\section{The well and its composition}

A BInGaN well for a blue emitter is grown on GaN along the $c$ axis. Its solid composition is written
\begin{equation}
\mathrm{B}_y\mathrm{In}_x\mathrm{Ga}_{1-x-y}\mathrm{N}, \qquad x\ge 0,\quad y\ge 0,\quad x+y\le 1 .
\end{equation}
Here $x$ and $y$ are fractions of the cation sites in the solid. They are not fractions of the metal supplied in the gas. The crystal is wurtzite, every cation site holds B, In or Ga, and every anion site holds N.

The basal lattice constants of the unstrained binaries are $a_{\mathrm B}$ for wurtzite BN, $a_{\mathrm I}$ for InN and $a_{\mathrm G}$ for GaN, all taken at one temperature. The basal constant of the unstrained alloy is $a$. The misfit of the well is defined relative to GaN:
\begin{equation}
\eta=\frac{a-a_{\mathrm G}}{a_{\mathrm G}} . \label{misfit}
\end{equation}
A positive $\eta$ means that the free alloy is wider than GaN, so a well held to the GaN spacing is compressed in the basal plane.

The numerical work uses a model well with assumed constants $a_{\mathrm G}=3.19$~\AA, $a_{\mathrm I}=3.54$~\AA\ and $a_{\mathrm B}=2.55$~\AA. They have the order $a_{\mathrm B}<a_{\mathrm G}<a_{\mathrm I}$, so indium widens the lattice and boron narrows it. The two distances that matter are
\begin{equation}
\Delta_{\mathrm I}=a_{\mathrm I}-a_{\mathrm G}>0, \qquad
\Delta_{\mathrm B}=a_{\mathrm G}-a_{\mathrm B}>0 . \label{deltas}
\end{equation}

The result to be derived is the boron-to-indium ratio at which $a=a_{\mathrm G}$:
\begin{equation}
\frac{y}{x}=r, \qquad
r=\frac{a_{\mathrm I}-a_{\mathrm G}}{a_{\mathrm G}-a_{\mathrm B}}
=\frac{\Delta_{\mathrm I}}{\Delta_{\mathrm B}} . \label{result}
\end{equation}
The first derivation starts from Vegard's law. The second starts from mechanical equilibrium and does not use Vegard's law.

\section{First derivation: Vegard's law}

Vegard's law states that the lattice constant of the alloy is the average of the constants of its binaries, weighted by their site fractions:
\begin{equation}
a(x,y)=y\,a_{\mathrm B}+x\,a_{\mathrm I}+(1-x-y)\,a_{\mathrm G} . \label{vegard}
\end{equation}
The three corners of the composition triangle return the three binaries: $x=y=0$ gives $a_{\mathrm G}$, $x=1$ with $y=0$ gives $a_{\mathrm I}$, and $y=1$ with $x=0$ gives $a_{\mathrm B}$.

Collect the terms in $x$ and $y$:
\begin{equation}
a(x,y)=a_{\mathrm G}+x(a_{\mathrm I}-a_{\mathrm G})-y(a_{\mathrm G}-a_{\mathrm B})
=a_{\mathrm G}+x\Delta_{\mathrm I}-y\Delta_{\mathrm B} . \label{plane}
\end{equation}
Each gallium atom replaced by indium adds to the average in proportion to $\Delta_{\mathrm I}$. Each one replaced by boron subtracts in proportion to $\Delta_{\mathrm B}$.

Now require $a(x,y)=a_{\mathrm G}$. The constant term cancels, leaving
\begin{equation}
x\Delta_{\mathrm I}=y\Delta_{\mathrm B} .
\end{equation}
Since $\Delta_{\mathrm B}$ is not zero, division by $x\Delta_{\mathrm B}$ for $x>0$ gives equation (\ref{result}). In the composition triangle the matched alloys form a straight line that leaves the GaN corner with slope $r$.

The line ends where no gallium is left. There $y=1-x$, and $y=rx$ gives
\begin{equation}
x_{\mathrm{end}}=\frac{1}{1+r}=\frac{a_{\mathrm G}-a_{\mathrm B}}{a_{\mathrm I}-a_{\mathrm B}},
\qquad
y_{\mathrm{end}}=\frac{a_{\mathrm I}-a_{\mathrm G}}{a_{\mathrm I}-a_{\mathrm B}} . \label{end}
\end{equation}
For the model constants $r=0.547$, and the end point lies at $x=0.646$ and $y=0.354$.

\section{Second derivation: equilibrium of a body with local misfits}

\subsection{The mechanical model}

Take a block of GaN as the reference body. Its volume $V$ is divided into equal cells, one for each cation. Replacing gallium by indium or boron gives that cell a new natural shape. If it were cut out and left free, its basal strain relative to GaN would be
\begin{equation}
\eta_{\mathrm I}=\frac{a_{\mathrm I}-a_{\mathrm G}}{a_{\mathrm G}}, \qquad
\eta_{\mathrm B}=\frac{a_{\mathrm B}-a_{\mathrm G}}{a_{\mathrm G}}, \qquad
\eta_{\mathrm{Ga}}=0 . \label{local}
\end{equation}
The cell may have a different natural strain along $c$. These natural strains form a field $\varepsilon^{*}_{ij}$ that is constant in each cell.

The cells are bonded together, so they push and pull on their neighbours. Let $u_i$ be the displacement from the reference body and $\varepsilon_{ij}$ the small strain formed from it. The stress is proportional to the departure from the natural shape:
\begin{equation}
\sigma_{ij}=C_{ijkl}\,(\varepsilon_{kl}-\varepsilon^{*}_{kl}) , \label{hooke}
\end{equation}
with summation over repeated indexes. The stiffness $C_{ijkl}$ is taken to be the same in every cell.

\subsection{The mean stress of a free body is zero}

In equilibrium without body forces $\partial_k\sigma_{ik}=0$. Therefore
\begin{equation}
\partial_k(\sigma_{ik}x_j)=\sigma_{ik}\,\partial_k x_j=\sigma_{ij} .
\end{equation}
Integrate over the block and apply the divergence theorem. The traction $\sigma_{ik}n_k$ is continuous across bonded cell faces, so the contributions of inner faces cancel:
\begin{equation}
\int_V\sigma_{ij}\,dV=\oint \sigma_{ik}n_k\,x_j\,dS . \label{meanstress}
\end{equation}
A free block has no traction on its outer surface. The right-hand side vanishes, and so does the volume average $\langle\sigma_{ij}\rangle$. Individual cells may still be under stress, but the tensile and compressive parts cancel in the average.

\subsection{From mean stress to lattice constant}

Average equation (\ref{hooke}) over the free block. The uniform stiffness comes out of the average:
\begin{equation}
0=C_{ijkl}\,\bigl(\langle\varepsilon_{kl}\rangle-\langle\varepsilon^{*}_{kl}\rangle\bigr) .
\end{equation}
For a stable solid $C_{ijkl}$ is positive definite and can be inverted on symmetric strains. Hence
\begin{equation}
\langle\varepsilon_{kl}\rangle=\langle\varepsilon^{*}_{kl}\rangle . \label{average}
\end{equation}
All cells have the same reference volume, so volume fractions equal site fractions. The basal component is
\begin{equation}
\langle\varepsilon_{xx}\rangle=x\,\eta_{\mathrm I}+y\,\eta_{\mathrm B} . \label{basal}
\end{equation}
In $\varepsilon_{xx}$ the subscript is a direction, while the factor $x$ is the indium fraction.

The mean strain equals the mean extension of the block divided by its length. The number of lattice periods along that length has not changed, so $a=a_{\mathrm G}(1+\langle\varepsilon_{xx}\rangle)$. The basal constant equals that of GaN when
\begin{equation}
x\,\eta_{\mathrm I}+y\,\eta_{\mathrm B}=0 .
\end{equation}
Insert equation (\ref{local}) and multiply by $a_{\mathrm G}$:
\begin{equation}
x(a_{\mathrm I}-a_{\mathrm G})=y(a_{\mathrm G}-a_{\mathrm B}) ,
\end{equation}
which is equation (\ref{result}) again. The positions of the boron and indium cells never entered. Within this model, clustering changes the local stresses but leaves the matching ratio unchanged.

\subsection{A solved case: one misfitting ball}

The averaging rule can be followed in detail for an isotropic solid with bulk modulus $\kappa$ and shear modulus $G$. A ball of radius $\rho$ has natural strain $\eta_1$ in all directions. It sits at the centre of a free sphere of radius $R$, and $f=\rho^3/R^3$ is its volume fraction. The radial displacement is
\begin{equation}
u=As\quad(s<\rho), \qquad u=Bs+\frac{D}{s^2}\quad(\rho<s<R),
\end{equation}
where $s$ is the distance from the centre. The radial stress is $3\kappa(A-\eta_1)$ in the ball and $3\kappa B-4GD/s^3$ outside it. With $d=D/\rho^3$, continuity of displacement, continuity of traction and the free outer surface require
\begin{equation}
A=B+d, \quad 3\kappa(A-\eta_1)=3\kappa B-4Gd, \quad 3\kappa B=4Gfd . \label{ball}
\end{equation}
The first two equations give $d=3\kappa\eta_1/(3\kappa+4G)$. The outer surface then has the relative displacement
\begin{equation}
\frac{u(R)}{R}=B+fd=fd\,\frac{3\kappa+4G}{3\kappa}=f\eta_1 . \label{ballresult}
\end{equation}
The ball is stressed and so is its surrounding shell, yet the whole sphere grows by the volume average of the natural strain.

\section{What each route assumes}

\subsection{The Vegard route}

The first route assumes the linear law (\ref{vegard}) for the basal constant, with wurtzite BN as the boron end member. It needs no elastic constants and no picture of the atomic arrangement. Linearity is its premise.

The effect of this premise can be tested by adding one curved term, $qxy$, to equation (\ref{plane}). The matching condition becomes $x\Delta_{\mathrm I}-y\Delta_{\mathrm B}+qxy=0$, so
\begin{equation}
\frac{y}{x}=\frac{\Delta_{\mathrm I}}{\Delta_{\mathrm B}-qx}, \qquad qx<\Delta_{\mathrm B} . \label{bowing}
\end{equation}
The ratio now depends on $x$ and returns to $r$ as $x$ tends to zero. With an assumed $q=0.1$~\AA\ and a chosen indium fraction $x=0.15$, the ratio is 0.560 in place of 0.547.

\subsection{The equilibrium route}

The second route assumes linear elasticity, small strains, a free body in equilibrium and one stiffness for all cells. It also assumes that each cell takes its natural shape from its own cation. Linearity in composition is then a consequence, given by equation (\ref{basal}).

The small-strain premise can be judged from the natural strain of the boron cell. A stretch $1+\eta_{\mathrm B}$ has the Green--Lagrange strain
\begin{equation}
\frac{(1+\eta_{\mathrm B})^2-1}{2}=\eta_{\mathrm B}+\frac{\eta_{\mathrm B}^2}{2} .
\end{equation}
Its relative difference from $\eta_{\mathrm B}$ is $\eta_{\mathrm B}/2$, with magnitude 10.0\% for the model constants.

The premise of equal stiffness can be examined with the ball. Give it bulk modulus $\kappa_1$ and keep $\kappa$ and $G$ outside. For the surface strain to first order in $f$, $d$ is needed only to leading order, where the term $B$ drops out of the traction condition, and
\begin{equation}
3\kappa_1(d-\eta_1)=-4Gd, \qquad d=\frac{3\kappa_1\eta_1}{3\kappa_1+4G} .
\end{equation}
The outer surface strain becomes
\begin{equation}
\frac{u(R)}{R}=f\,w\,\eta_1, \qquad w=\frac{3+4G/\kappa}{3+4G/\kappa_1} . \label{weight}
\end{equation}
For $\kappa_1=\kappa$ the weight $w$ is 1. A ball with $\kappa_1>\kappa$ has $w>1$ and moves the outer surface by more than its volume share of the natural strain.

For dilute, well-separated balls of both kinds, the first-order strains add. Cancellation then requires
\begin{equation}
\frac{y}{x}=r\,\frac{w_{\mathrm I}}{w_{\mathrm B}} . \label{stiffratio}
\end{equation}
Take assumed values $G/\kappa=0.6$ and $\kappa_{\mathrm B}/\kappa=2$ for the boron balls, and assume that the indium balls have the bulk modulus of the host. Then $w_{\mathrm B}=1.29$, and the required ratio falls from 0.547 to 0.425. In this dilute model a boron region stiffer than its host lowers the boron requirement.

\subsection{What the routes share}

Both routes use the same three binary constants and the same site fractions. Both therefore inherit errors in those constants. Differentiating $r$ gives
\begin{equation}
\frac{\partial r}{\partial a_{\mathrm I}}=\frac{1}{\Delta_{\mathrm B}}, \qquad
\frac{\partial r}{\partial a_{\mathrm B}}=\frac{\Delta_{\mathrm I}}{\Delta_{\mathrm B}^2}, \qquad
\frac{\partial r}{\partial a_{\mathrm G}}=-\frac{\Delta_{\mathrm I}+\Delta_{\mathrm B}}{\Delta_{\mathrm B}^2} . \label{sensitivity}
\end{equation}
The last derivative is minus the sum of the first two, so for equal small errors the GaN constant has the largest effect. To first order, an increase of 0.01~\AA\ in one constant changes $r$ by $+0.0156$ for InN and $+0.00854$ for BN. The same increase for GaN lowers $r$ by 0.0242.

If a change of temperature multiplies all three constants by one factor, that factor cancels in $r$. If the factors differ, the constants at the chosen temperature have to be inserted anew.

\section{Using the ratio for a well}

\subsection{Boron fraction and remaining misfit}

For the chosen indium fraction $x=0.15$, the model requires
\begin{equation}
y_0=rx=0.0820 .
\end{equation}
The gallium fraction is then 0.768. Without boron the misfit would be 1.65\%. For any other boron fraction, equations (\ref{misfit}) and (\ref{plane}) give
\begin{equation}
\eta=\frac{x\Delta_{\mathrm I}-y\Delta_{\mathrm B}}{a_{\mathrm G}}
=\frac{\Delta_{\mathrm B}}{a_{\mathrm G}}\,(y_0-y) . \label{residual}
\end{equation}
Too little boron leaves the well in compression, and too much puts it in tension. To keep $|\eta|$ below a limit $\eta_{\max}$, the boron fraction must satisfy
\begin{equation}
|y-y_0|<\frac{a_{\mathrm G}}{\Delta_{\mathrm B}}\,\eta_{\max} .
\end{equation}
A limit of 0.1\% allows a deviation of 0.00498 in $y$ at fixed $x$.

Equation (\ref{residual}) gives the misfit plotted here against the boron fraction for three indium fractions, with the three binary lattice constants held at their model values. The lines are parallel, and each crosses from compression above zero to tension below it at its own $y_0=rx$. More indium moves this crossing to a higher boron fraction.

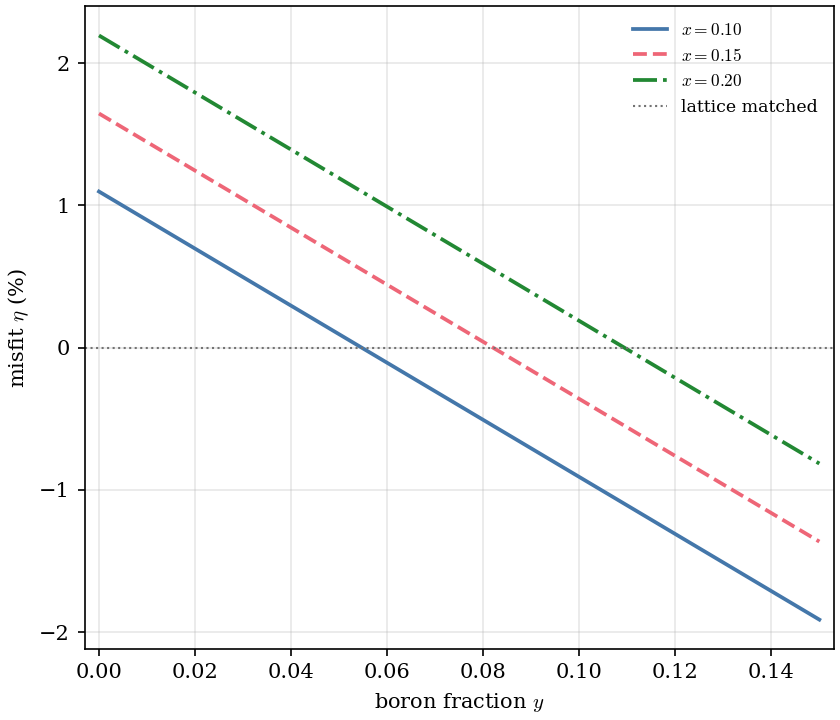

\subsection{Stress in a coherent well}

Let the well be coherent with a thick, unstrained GaN substrate, and let the top of the stack be free. Choose a lateral region whose displacement repeats periodically. The mean basal strains $\langle\varepsilon_{xx}\rangle$ and $\langle\varepsilon_{yy}\rangle$ then vanish. Force balance on the material above any horizontal plane gives $\langle\sigma_{zz}\rangle=0$, because the tractions on opposite side faces cancel.

With uniform hexagonal stiffness in the well, the averaged vertical equation is
\begin{equation}
0=-2C_{13}\eta+C_{33}\bigl(\langle\varepsilon_{zz}\rangle-\langle\varepsilon^{*}_{zz}\rangle\bigr) .
\end{equation}
Solve for the bracket and insert it into the basal equation:
\begin{equation}
\langle\sigma_{xx}\rangle=-M\eta, \qquad
M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} . \label{biaxial}
\end{equation}
The natural strain along $c$ has dropped out. For $M>0$ the mean basal stress vanishes when $\eta=0$, so the ratio in equation (\ref{result}) also removes the mean basal stress from the clamped well.

The model gives the well the stiffness of GaN, with $C_{11}=390$~GPa and $C_{33}=398$~GPa (compiled values, Oses 2018). The other two constants are assumed: $C_{12}=150$~GPa and $C_{13}=100$~GPa. This gives $M=490$~GPa and the following values at $x=0.15$.

\begin{center}
\begin{tabular}{lll}
Boron fraction $y$ & Misfit (\%) & Compressive stress (GPa)\\
\hline
0 & 1.65 & 8.06\\
0.06 & 0.442 & 2.16\\
0.0820 & 0 & 0
\end{tabular}
\end{center}

\subsection{What the reactor has to deliver}

Let $J_{\mathrm B}$, $J_{\mathrm I}$ and $J_{\mathrm{Ga}}$ be the numbers of cations incorporated per area and time in steady growth. Then
\begin{equation}
x=\frac{J_{\mathrm I}}{J_{\mathrm B}+J_{\mathrm I}+J_{\mathrm{Ga}}}, \qquad
y=\frac{J_{\mathrm B}}{J_{\mathrm B}+J_{\mathrm I}+J_{\mathrm{Ga}}}, \qquad
\frac{y}{x}=\frac{J_{\mathrm B}}{J_{\mathrm I}} .
\end{equation}
The total cancels. Lattice matching fixes the ratio of boron to indium incorporation, while the gallium rate, at fixed boron and indium rates, selects the point on the matching line.

If $F_i$ is the supply rate of metal $i$ per area and $p_i$ is the fraction of it that enters the solid, then $J_i=p_iF_i$. The supply ratio must be
\begin{equation}
\frac{F_{\mathrm B}}{F_{\mathrm I}}=r\,\frac{p_{\mathrm I}}{p_{\mathrm B}} .
\end{equation}
For assumed fractions $p_{\mathrm I}=0.2$ and $p_{\mathrm B}=0.5$, this supply ratio is 0.219, whereas the ratio in the solid is 0.547.

The matching condition contains no band energy. The blue emission energy is therefore a separate design condition. Once $x$ is chosen, equation (\ref{result}) supplies the boron fraction $y=rx$ that cancels the basal misfit.